Soft landing of a ruthenium-tipped relay: finding gap, travel, stiffness and mass from one closing stroke

A relay closes softly if its drive voltage is removed at the position from which the beam coasts to the contact and arrives there with zero speed. That position depends on the actuation gap, the contact travel and the spring. A recorded soft landing can therefore be read backwards to give these parameters. This page derives the switch-off position, applies it at twice the pull-in voltage, and infers the parameters of a model relay together with their errors.

1. Model and conventions

The moving electrode is a rigid plate of area A and effective mass m on a linear spring of stiffness k. It stays parallel to the fixed electrode. Its displacement x is zero at rest and positive towards the fixed electrode. The actuation gap at rest is g, and the ruthenium tip first touches at x = xc, with xc < g.

The premises are:
- The field is uniform between the plates, with permittivity ε₀ and no fringing.
- There is no damping, and no contact force acts before touch.
- The drive voltage V is constant from the start until x = x1. There it drops to zero at once and the plates are discharged.
- The static pull-in voltage Vp is read in a slow voltage ramp, and the contact lies beyond x = g/3.

Short forms used below are u = xc/g, ρ = x1/xc and ω₀ = √(k/m).

2. The readings

The following values were made for this exercise and rounded as data are. The ± values are independent standard uncertainties.

Pull-in voltage: Vp = 31.0 V ± 0.1 V
Position at switch-off: x1 = 280 nm ± 2 nm
Speed at switch-off: v1 = 0.834 m/s ± 0.005 m/s
Coasting time from switch-off to zero speed: t2 = 933 ns ± 5 ns
Drive time from start to switch-off: t1 = 697 ns ± 5 ns

The drive voltage is set to twice the pull-in reading, V = 62 V, and is taken as free of error. The plate area A = 3600 µm² is given and also taken as free of error. The switch-off was tuned until the speed reached zero at the moment of first touch, so the turning point of the motion is xc.

Wanted: ω₀, xc, g, k and m. The drive time t1 is kept aside as a check.

3. The switch-off position

At constant voltage the electrostatic force on the plate is ε₀AV²/[2(g − x)²]. Its work from rest to x1 is

W = (ε₀AV²/2) [1/(g − x1) − 1/g].

After switch-off the electrostatic force is zero, and the spring alone slows the plate. Zero speed at xc means that all of this work is stored in the spring there, W = kxc²/2. Hence

1/(g − x1) = 1/g + kxc²/(ε₀AV²).   (1)

Two conditions go with this equation. First, the drive must carry the plate to x1. The kinetic energy at x under drive is

mv²/2 = ε₀AV²x/[2g(g − x)] − kx²/2,

which is positive if ε₀AV² > kgx(g − x). This must hold for every x between 0 and x1. Second, x1 must not exceed xc, since the plate cannot be switched off beyond the contact.

4. Drive at twice pull-in

In static equilibrium kx = ε₀AV²/[2(g − x)²], or ε₀AV² = 2kx(g − x)². The right side has its maximum at x = g/3, where x(g − x)² = 4g³/27. Above the corresponding voltage no equilibrium exists between 0 and g. Therefore

Vp² = 8kg³/(27ε₀A).   (2)

For V = 2Vp this gives ε₀AV² = 32kg³/27. The largest value of kgx(g − x) is kg³/4, which is smaller, so the first condition is met for every x between 0 and g.

With q = 27u²/32, equation (1) becomes 1/(1 − x1/g) = 1 + q, so x1/g = q/(1 + q). Dividing by u gives

ρ = x1/xc = (27u/32)/(1 + 27u²/32).   (3)

The derivative of ρ with respect to u has the sign of 1 − q. For 0 < u < 1, q is below 27/32, so ρ rises with u and stays below its value at u = 1, which is 27/59. The second condition is therefore met as well. It also follows that, at twice pull-in, the voltage must be removed before 45.8 % of the contact travel, whatever the gap. A reading of ρ above this bound would contradict the model.

5. Inference

Step 1: frequency from the coasting motion.
With τ counted from switch-off,

x(τ) = x1 cos ω₀τ + (v1/ω₀) sin ω₀τ.

The speed first vanishes at τ = t2, where tan ω₀t2 = v1/(ω₀x1). Put θ = ω₀t2, which lies between 0 and π/2. Then

θ tan θ = p, with p = v1t2/x1.   (4)

The left side rises from zero without bound on this interval, so there is one solution. The readings give p = 2.779 and θ = 1.172, hence ω₀ = θ/t2 = 1.256 µs⁻¹.

Step 2: contact travel.
Energy conservation while coasting gives xc² = x1² + (v1/ω₀)² = x1²(1 + tan² θ). Therefore

xc = x1/cos θ = 720.7 nm,

and ρ = cos θ = 0.3885, which is below the bound 27/59.

Step 3: actuation gap.
Equation (3) rearranges to u² − u/ρ + 32/27 = 0. The product of its roots is 32/27, so the larger root exceeds 1 and would put the contact beyond the fixed electrode. The smaller root is

u = (1 − S)/(2ρ), with S = √(1 − 128ρ²/27).

Since g = xc/u and xc = x1/ρ,

g = 2x1/(1 − S) = 1.200 µm.   (5)

The ratio is u = 0.601. It exceeds 1/3, as the premise about pull-in requires.

Step 4: stiffness and mass.
Equation (2) gives

k = 27ε₀AVp²/(8g³) = 59.9 N/m,

and m = k/ω₀² = 37.9 ng.

No elastic constant of ruthenium enters these steps, because the analysed motion ends at first touch.

6. How errors in the data carry through

Small relative changes are written as differentials of logarithms, and terms of second order are dropped.

From equation (4), d ln p = (1 + 2θ/sin 2θ) d ln θ. Define

Λ = 1/(1 + 2θ/sin 2θ) and B = pΛ.

Then d ln θ = Λ d ln p. Since ρ = cos θ, d ln ρ = −θ tan θ d ln θ = −B d ln p. Here Λ = 0.234 and B = 0.650. The first two parameters follow:

d ln ω₀ = Λ d ln p − d ln t2
d ln xc = d ln x1 + B d ln p

For the gap, an error in Vp also matters through the drive ratio: V is known, but the true V/Vp then differs from 2. Let b = (V/Vp)², so that q = 27u²/(8b) in general and ρu = q/(1 + q). Taking logarithms and differentiating gives

(1 + q) d ln ρ = (1 − q) d ln u − d ln b, with d ln b = −2 d ln Vp.

Because g = x1/(ρu), this leads to

d ln g = d ln x1 + [2B d ln p + 2 d ln Vp]/(1 − q).   (6)

Let D = 2B/(1 − q) and C = 2/(1 − q). With q = 0.304, they are D = 1.87 and C = 2.88. Inserting d ln p = d ln v1 + d ln t2 − d ln x1 gives

d ln g = (1 − D) d ln x1 + D d ln v1 + D d ln t2 + C d ln Vp.

The four contributions to the relative uncertainty of g are, in magnitude:

from x1: 0.62 %
from v1: 1.1 %
from t2: 1.0 %
from Vp: 0.93 %

The speed reading contributes most. The readings are independent, so the contributions add in squares.

Stiffness and mass share the error of g, so their coefficients must be combined before squaring:

d ln k = 2 d ln Vp − 3 d ln g
d ln m = d ln k − 2 d ln ω₀

For example, the coefficient of d ln Vp in d ln k is 2 − 3C = −6.63. Treating the errors of g and Vp as independent would lose this combination. The results are:

ω₀ = 1.256 µs⁻¹ ± 0.006 µs⁻¹
xc = 720.7 nm ± 4.2 nm
g = 1.200 µm ± 0.022 µm
k = 59.9 N/m ± 3.2 N/m
m = 37.9 ng ± 2.0 ng

An error in the area A would change k and m in proportion and leave ω₀, xc and g unchanged, since A does not appear in equations (4) and (5).

7. Check with the drive time

The reading t1 has not been used. With s = x/g, the kinetic energy of section 3 gives the speed under drive as

ds/dt = ω₀ √[32s/(27(1 − s)) − s²].

The substitution s = w² removes the singularity of dt/ds at the start:

ω₀t1 = 2 ∫ dw / √[32/(27(1 − w²)) − w²], from w = 0 to w = √(x1/g).

The inferred parameters give t1 = 698.1 ns, against the reading of 697 ns. The difference is smaller than the uncertainty of that reading alone, so the drive phase agrees with parameters inferred from the pull-in voltage and the coasting phase.

The plate speed is plotted against x/xc under drive at V = 2Vp and for coasting to rest at xc, with ω₀, xc and g held at their inferred values. The curves cross at ρ = 0.3885: in a soft landing the plate follows the drive curve up to this point and the coasting curve beyond it. If the voltage stays on, the speed keeps rising and reaches 1.80 m/s at the contact.

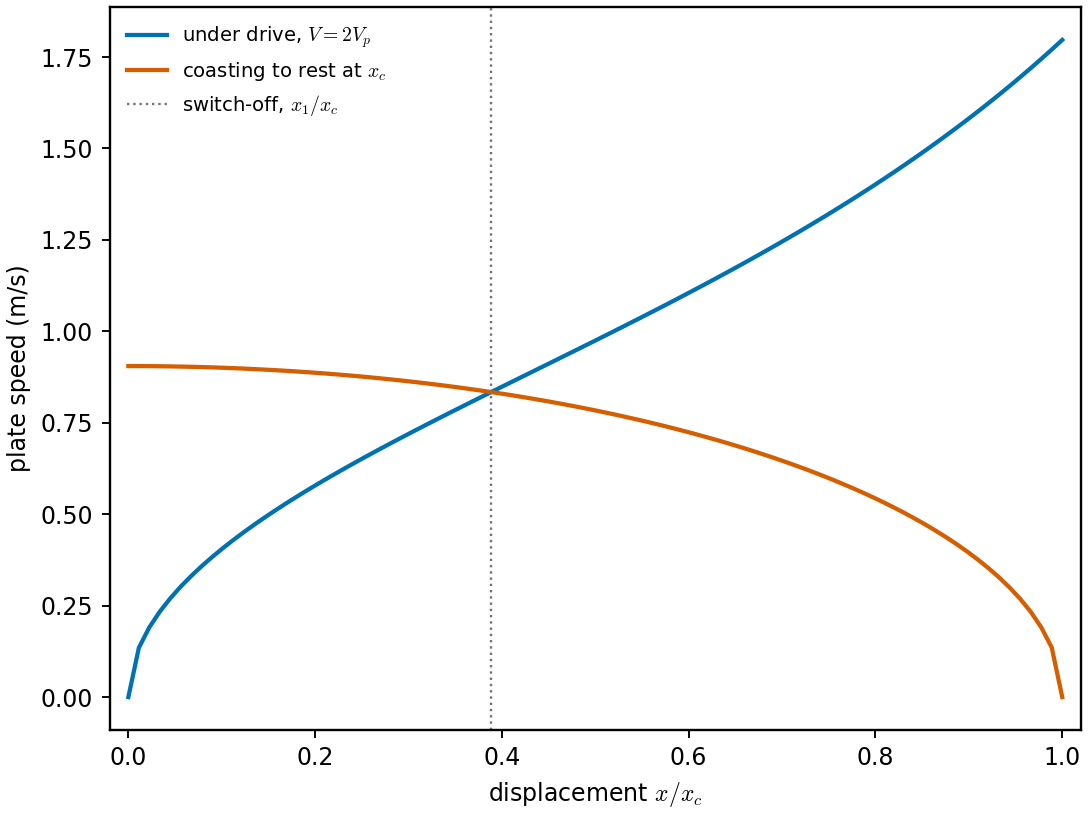

8. What a missed switch-off position costs

Suppose the voltage is removed late, at x1 + δ. The extra work becomes kinetic energy at touch. With ε₀AV² = 32kg³/27, the touch speed vt obeys

vt² = (32/27) ω₀²g³δ/[(g − x1)(g − x1 − δ)].

For δ = 2 nm this is vt = 0.087 m/s. If the voltage stays on until touch, the energy balance of section 3 at x = xc gives 1.80 m/s.

If the voltage is removed early, at x1 − δ, the plate turns back at xs, where

xs² = (32/27) g²(x1 − δ)/(g − x1 + δ).

For the same δ it stops 3.4 nm short of the contact. For small δ the touch speed grows as √δ, while the shortfall grows in proportion to δ. Reducing a late error by a factor of 4 therefore halves the touch speed, whereas reducing an early error by the same factor divides the shortfall by 4.